Dear colleague,

On the critical isochore of a fluid, the singularity of the low-frequency sound speed is set by the weakly divergent heat capacity at constant volume, and not by the strongly divergent isothermal compressibility. I derive this for you from the thermodynamic identities, the linearised equations of motion and a scaling form of the free energy, and then work out the numbers for a model of CO₂.

1. Premises and conventions

I take a one-component fluid, uniform when at rest, with no gravity or other external field. T is the temperature, p the pressure, ρ the mass density and v = 1/ρ the volume per unit mass. The entropy s, the Helmholtz free energy f and the heat capacities c_v and c_p are per unit mass as well. The letter c without a subscript is the sound speed.

The critical point lies at T_c, p_c, ρ_c. I approach it along the critical isochore from the single-phase side, so that ρ = ρ_c and the reduced temperature t = (T − T_c)/T_c tends to zero from above. The notation X ~ Y means that X/Y tends to a finite, non-zero limit, and X ≃ Y means that this limit is 1.

For t > 0 the function f(T, v) has continuous second derivatives, and df = −s dT − p dv. The response functions are

c_v = T (∂s/∂T)_v,   c_p = T (∂s/∂T)_p,
κ_T = −(1/v)(∂v/∂p)_T,   κ_S = −(1/v)(∂v/∂p)_s,
α_p = (1/v)(∂v/∂T)_p,   p′ = (∂p/∂T)_v.

Here α_p is the thermal expansion coefficient, while α without a subscript will be a critical exponent. The quantity p′ is the slope of the isochore in the plane of T and p. I assume that each state with t > 0 is stable, with c_v and κ_T positive and finite.

2. The thermodynamic identities

The mixed second derivatives of f are equal, which gives the Maxwell relation (∂s/∂v)_T = (∂p/∂T)_v = p′. With T and v as independent variables, the differentials of s and p are therefore

ds = (c_v/T) dT + p′ dv,   (1)

dp = p′ dT − dv/(vκ_T).   (2)

Consider first a change at constant pressure. Setting dp = 0 in (2) gives dv = vκ_T p′ dT, that is,

α_p = κ_T p′.   (3)

Insert the same dv in (1) and multiply by T/dT. The left side becomes c_p, so

c_p − c_v = T v κ_T p′².   (4)

Multiplied by the mass of a sample of volume V, this reads C_p − C_v = T V κ_T p′² for the total heat capacities.

Consider next a change at constant entropy. Setting ds = 0 in (1) gives dT = −(T p′/c_v) dv, and (2) becomes

dp = −[1/(vκ_T) + T p′²/c_v] dv.

By the definition of κ_S, multiplication by −v/dv yields

1/κ_S = 1/κ_T + T v p′²/c_v.   (5)

Over the common denominator κ_T c_v, the numerator on the right is c_v + T v κ_T p′², which is c_p by (4). Hence

κ_S = κ_T c_v/c_p.   (6)

Since the right side of (4) cannot be negative, c_p ≥ c_v and κ_S ≤ κ_T.

3. The sound speed at low frequency

To find which compressibility your sound wave probes, I assume a small amplitude and local equilibrium, so that (1) and (2) hold for each fluid element. I also assume that, at fixed t > 0, the thermal conductivity λ and the longitudinal viscosity η (the bulk viscosity plus 4/3 of the shear viscosity) are finite and independent of frequency.

Let x be the direction of propagation, τ the time and u the flow velocity, and let δ mark a departure from the state of rest. To first order in the amplitude, the balances of mass, momentum and entropy are

∂δρ/∂τ + ρ ∂u/∂x = 0,
ρ ∂u/∂τ = −∂δp/∂x + η ∂²u/∂x²,
ρT ∂δs/∂τ = λ ∂²δT/∂x².   (7)

Viscous heating is quadratic in u and so drops out of the last line. Let each disturbance be proportional to exp(ikx − iωτ). The first line gives u = ω δρ/(kρ). The second reads −iωρu = −ik δp − ηk²u, and eliminating u leaves

ω²/k² = δp/δρ − iωη/ρ.   (8)

The third line gives δs = −iλk² δT/(ρTω). Put this into (1), with δv = −δρ/ρ², to obtain

[c_v + iλk²/(ρω)] δT = T p′ δρ/ρ².

Equation (2) reads δp = p′ δT + δρ/(ρκ_T). Substituting δT, and then δp/δρ into (8), gives the dispersion relation

ω²/k² = 1/(ρκ_T) + T p′²/(ρ² [c_v + iλk²/(ρω)]) − iωη/ρ.   (9)

Sound is the branch on which ω/k tends to a finite, non-zero value c as ω → 0. On this branch k²/ω is proportional to ω, so both terms containing i vanish in the limit. What remains is

c² = 1/(ρκ_T) + T p′²/(ρ² c_v) = 1/(ρκ_S),   (10)

where the second equality is (5) divided by ρ. The low-frequency wave thus probes the adiabatic compressibility. With k = ω/c, the two discarded terms are small beside c² and c_v, respectively, when

ωη/(ρc²) ≪ 1   and   ωλ/(ρ c_v c²) ≪ 1.   (11)

These conditions and local equilibrium define what I mean by low frequency. In what follows, ω → 0 is taken first at fixed t, and t → 0 afterwards.

The first term of (10) is the square of the isothermal sound speed. By (6), its share of c² is

w = κ_S/κ_T = c_v/c_p,

and the second term has the share 1 − w.

4. The free energy near the critical point

The identities relate the response functions to κ_T, c_v and p′. To obtain these three, I use the free energy per unit volume, ψ(T, ρ) = ρf. From p = ρ² ∂(ψ/ρ)/∂ρ, from 1/κ_T = ρ (∂p/∂ρ)_T and from s = −(1/ρ) ∂ψ/∂T, we have

p = ρ ∂ψ/∂ρ − ψ,   1/κ_T = ρ² ∂²ψ/∂ρ²,   ρc_v = −T ∂²ψ/∂T².   (12)

My premise about the critical point is the scaling form, for t > 0,

ψ = ψ_0(T) + ρ μ_0(T) + p_c t^(2−α) Φ(m/t^β),   m = (ρ − ρ_c)/ρ_c.   (13)

The functions ψ_0 and μ_0 are analytic at T_c, with ψ_0(T_c) = −p_c. The function Φ(y) is even and smooth near y = 0, and I write its expansion as

Φ(y) = −A/[(1 − α)(2 − α)] + y²/(2Γ) + O(y⁴),   (14)

with positive dimensionless amplitudes A and Γ. For the exponents I assume 0 < α < 1, β > 0 and γ > α, where γ stands for 2 − α − 2β.

On the critical isochore y = 0, and the first derivative of Φ vanishes there. Each derivative with respect to ρ brings a factor 1/(ρ_c t^β) out of the last term of (13). The second relation in (12) then gives 1/κ_T = p_c t^(2−α−2β)/Γ, or

κ_T = (Γ/p_c) t^(−γ).   (15)

In the first relation of (12) the terms in μ_0 cancel, leaving

p = −ψ_0(T) + p_c A t^(2−α)/[(1 − α)(2 − α)].

Because y stays zero along the isochore, we may differentiate this expression directly, using d/dT = (1/T_c) d/dt:

p′ = (p_c/T_c) P,   P = b + A t^(1−α)/(1 − α).   (16)

Here b = −(T_c/p_c) dψ_0/dT is analytic in t. My last premise is that its value b_0 at t = 0 is positive. Since α < 1, the singular term of P tends to zero, and the slope of the isochore tends to the finite, non-zero value p′_c = b_0 p_c/T_c.

Two temperature derivatives of (13) at y = 0 cancel the factor (1 − α)(2 − α), and the third relation in (12) gives

c_v = [T p_c/(ρ_c T_c²)] C,   C = B + A t^(−α).   (17)

The background B = −(T_c²/p_c)(d²ψ_0/dT² + ρ_c d²μ_0/dT²) is analytic in t. It may have either sign, provided that C is positive in the range considered.

We now have κ_T ~ t^(−γ), c_v ~ t^(−α) and p′ → p′_c. Since γ > α, I call a divergence with exponent γ strong and one with exponent α weak.

5. Strong and weak divergences

Substituting (15), (16) and (17) into (3), (4) and (10) gives, on the critical isochore,

α_p = (Γ/T_c) P t^(−γ),
c_p = [T p_c/(ρ_c T_c²)] [C + Γ P² t^(−γ)],   (18)

c² = 1/(ρ_c κ_S) = (p_c/ρ_c) [t^γ/Γ + P²/C].   (19)

In the last bracket of (18), the ratio of the first term to the second is of order t^(γ−α) and tends to zero. As P → b_0 and T → T_c, we find

α_p ≃ (Γ b_0/T_c) t^(−γ),   c_p ≃ [p_c Γ b_0²/(ρ_c T_c)] t^(−γ).   (20)

Thus α_p and c_p diverge strongly, with the exponent of κ_T.

In (19) the first term is of order t^γ and the second of order t^α, so the second dominates. Taking its leading behaviour outside the bracket gives

c² = c_0² t^α [(P/b_0)²/(1 + B t^α/A) + A t^(γ−α)/(Γ b_0²)],   (21)

where c_0 = b_0 √(p_c/(ρ_c A)). The bracket tends to 1, with corrections of order t^α, t^(1−α) and t^(γ−α). Therefore

c ≃ c_0 t^(α/2),   κ_S ≃ [A/(p_c b_0²)] t^(−α).   (22)

The adiabatic compressibility diverges weakly, and the sound speed vanishes with the exponent α/2. You can see the same result in (6): the strong divergences of κ_T and c_p cancel in their ratio, and the divergence of c_v is left. The isothermal share of c² vanishes as w ~ t^(γ−α).

The amplitudes A and Γ drop out of three combinations that you can use to compare separate measurements:

α_p/κ_T → p′_c,
c_p/κ_T → T_c p′_c²/ρ_c,
c² c_v → T_c p′_c²/ρ_c².   (23)

These limits also follow directly from (3), (4) and (10) whenever p′ → p′_c and c_v/κ_T → 0. They therefore hold for any free energy with those two properties, whether or not it has the even form (13).

6. Why the adiabatic response is weak

The two kinds of divergence belong to different directions in the plane of T and p. Solve (2) for the volume change, dv = −vκ_T (dp − p′ dT), and use (1) to form the combination

ds dT − dv dp = (c_v/T) dT² − dv (dp − p′ dT).

Inserting dv on the right gives

ds dT − dv dp = (c_v/T) dT² + vκ_T (dp − p′ dT)².   (24)

The Gibbs free energy per unit mass, g = f + pv, obeys dg = −s dT + v dp, so the left side is minus the second differential of g along the step (dT, dp). For a step along the isochore, dp = p′ dT, the last term vanishes and the curvature of g diverges weakly. For a fixed direction with dp ≠ p′_c dT, the last term survives and the curvature diverges strongly. Isotherms and isobars are of this second kind, because p′_c is finite and non-zero.

For an isentrope, put dv = −c_v dT/(T p′) from (1) into (2):

(∂p/∂T)_s = p′ + c_v/(T v κ_T p′).   (25)

The last term vanishes as t^(γ−α), so the isentrope turns into the direction of the isochore as the critical point is approached. In the sound wave, then, δp ≃ p′ δT: the restoring pressure comes from the heating that accompanies compression. That heating is δT = T p′ δρ/(ρ² c_v), which tends to zero at given δρ as c_v diverges. This is why the sound speed vanishes.

7. Classical fluids

I call a fluid classical if f(T, v) is analytic at the critical point, as in Landau's mean-field theory. This premise replaces (13). I assume that at the critical point c_v and p′ are positive and ∂²p/∂T∂v is non-zero.

Both c_v and p′ are given by second derivatives of f, so they have finite limits. The quantity 1/κ_T = −v (∂p/∂v)_T vanishes at the critical point, and its Taylor series along the isochore starts with the first power of t. Thus γ = 1, and (3) and (4) give α_p ~ 1/t and c_p ~ 1/t. In (10) the first term tends to zero while the second does not, so

c → (p′_c/ρ_c) √(T_c/c_v),   (26)

with c_v taken at the critical point. Both c and κ_S remain finite and non-zero.

The van der Waals fluid with constant c_v is such a case. Its pressure is

p = R_s T/(v − b_w) − a_w/v²,

where a_w and b_w are positive constants and R_s = k_B/m_0, with k_B the Boltzmann constant and m_0 the molecular mass. The critical conditions ∂p/∂v = 0 and ∂²p/∂v² = 0 read

R_s T/(v − b_w)² = 2a_w/v³,   2R_s T/(v − b_w)³ = 6a_w/v⁴.

Their ratio gives (v − b_w)/2 = v/3, so the critical volume is 3b_w, and then T_c = 8a_w/(27 R_s b_w). On that isochore p′ = R_s/(2b_w) = (3/2) ρ_c R_s, and

1/(ρκ_T) = −v² (∂p/∂v)_T = (9/4) R_s (T − T_c).

Equation (10) becomes

c² = (9/4) R_s (T − T_c + R_s T/c_v),   (27)

which tends to 9R_s² T_c/(4c_v).

The finite limit comes from c_v being bounded. If instead c_v ~ ln(1/t), while κ_T diverges as a power and p′ → p′_c, the last line of (23) gives c ~ 1/√(ln(1/t)), which still tends to zero.

8. The slope of a logarithmic plot

For a plot of ln c against ln t you need the local slope z = d ln c/d ln t at finite t. I return to (13) and choose the backgrounds

ψ_0 = −p_c (1 + bt),   μ_0 = −p_c B t²/(2ρ_c),

with constant b and B. These agree with the definitions of b and B in section 4, and now b_0 = b.

The logarithmic derivative of the first term of (19) is γ. Since t dP/dt = A t^(1−α) and t dC/dt = −αA t^(−α), that of the second term is 2(A/P) t^(1−α) + α(A/C) t^(−α). Weight the two by their shares w and 1 − w, and halve the sum to pass from c² to c:

z = (1/2) [γw + (1 − w)(2(A/P) t^(1−α) + α(A/C) t^(−α))].   (28)

As t → 0, w and t^(1−α) vanish and A t^(−α)/C tends to 1, so z → α/2. If B is negative, A t^(−α)/C exceeds 1. The square bracket is then a weighted mean of two numbers larger than α, and z exceeds α/2 at each t > 0 with C > 0.

9. Numerical illustration: a model of CO₂ on its critical isochore

I use the backgrounds of section 8 with assumed, round parameters, so the results belong to this model and are not data on CO₂. The assumed critical constants are T_c = 300 K, p_c = 7 MPa and ρ_c = 450 kg/m³. The assumed exponents are α = 0.11 and γ = 1.24, which imply β = 0.325. The assumed amplitudes are b = 7, A = 25, B = −20 and Γ = 0.06. Since A + B is positive, C is positive for 0 < t ≤ 1.

These values give p′_c = 0.163 MPa/K and c_0 = 175 m/s. The strongly divergent quantities follow from (15) and (18):

t | κ_T in 1/MPa | α_p in 1/K | c_p in kJ/(kg K)
0.01 | 2.59 | 0.451 | 54.0
0.001 | 45.0 | 7.41 | 816
1 × 10⁻⁴ | 782 | 128 | 1.39 × 10⁴
1 × 10⁻⁶ | 2.36 × 10⁵ | 3.86 × 10⁴ | 4.20 × 10⁶

The weakly divergent quantities, the sound speed and its local slope follow from (17), (19) and (28):

t | c_v in kJ/(kg K) | κ_S in 1/MPa | c in m/s | z
0.01 | 1.13 | 0.0539 | 203 | 0.171
0.001 | 1.74 | 0.0957 | 152 | 0.097
1 × 10⁻⁴ | 2.53 | 0.142 | 125 | 0.079
1 × 10⁻⁶ | 4.89 | 0.275 | 89.9 | 0.067

From the first row to the last, T − T_c falls from 3.0 K to 3.0 × 10⁻⁴ K. Over this range κ_T grows by a factor of 9.12 × 10⁴, whereas κ_S grows by a factor of 5.10. The isothermal share of c² falls from 0.0208 to 1.16 × 10⁻⁶.

In the last row the leading law (22) gives 81.7 m/s, against 89.9 m/s from (19). The slope z there is still above its limit α/2 = 0.055, as the negative B requires. Solving (28) shows that the excess has fallen to one tenth of α/2 at t = 2.6 × 10⁻⁹.

For the classical counterpart, take a van der Waals fluid with the same T_c, the molecular mass of CO₂, m_0 = 44 amu, and an assumed c_v = 3 R_s. Equation (27) gives c = 210 m/s at t = 0.01 and a limit of 206 m/s at the critical point. The classical sound speed thus levels off, while that of the scaling model falls from 203 m/s to 89.9 m/s across the table and goes on to zero as t^(α/2).

You can see the two fluids part company in the logarithmic plot of c against t on the critical isochore, drawn with the parameters above: the van der Waals curve (27) flattens at 206 m/s, while the scaling curve (19) keeps falling. The scaling curve approaches the straight line of the leading law (22), of slope α/2 = 0.055, from above, and it does so slowly because the correction from the negative background B dies away only as t^α.

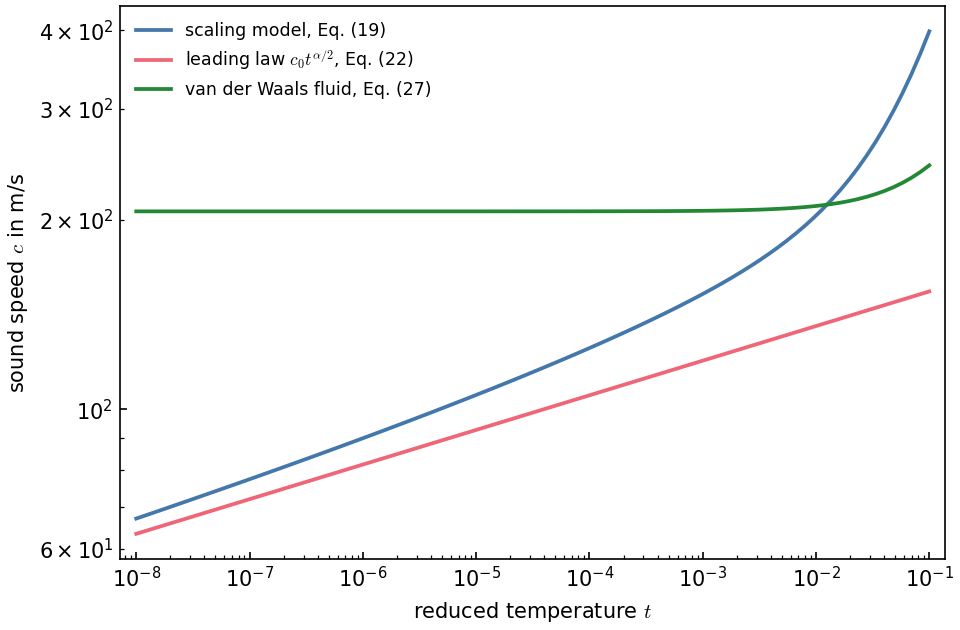

With best wishes.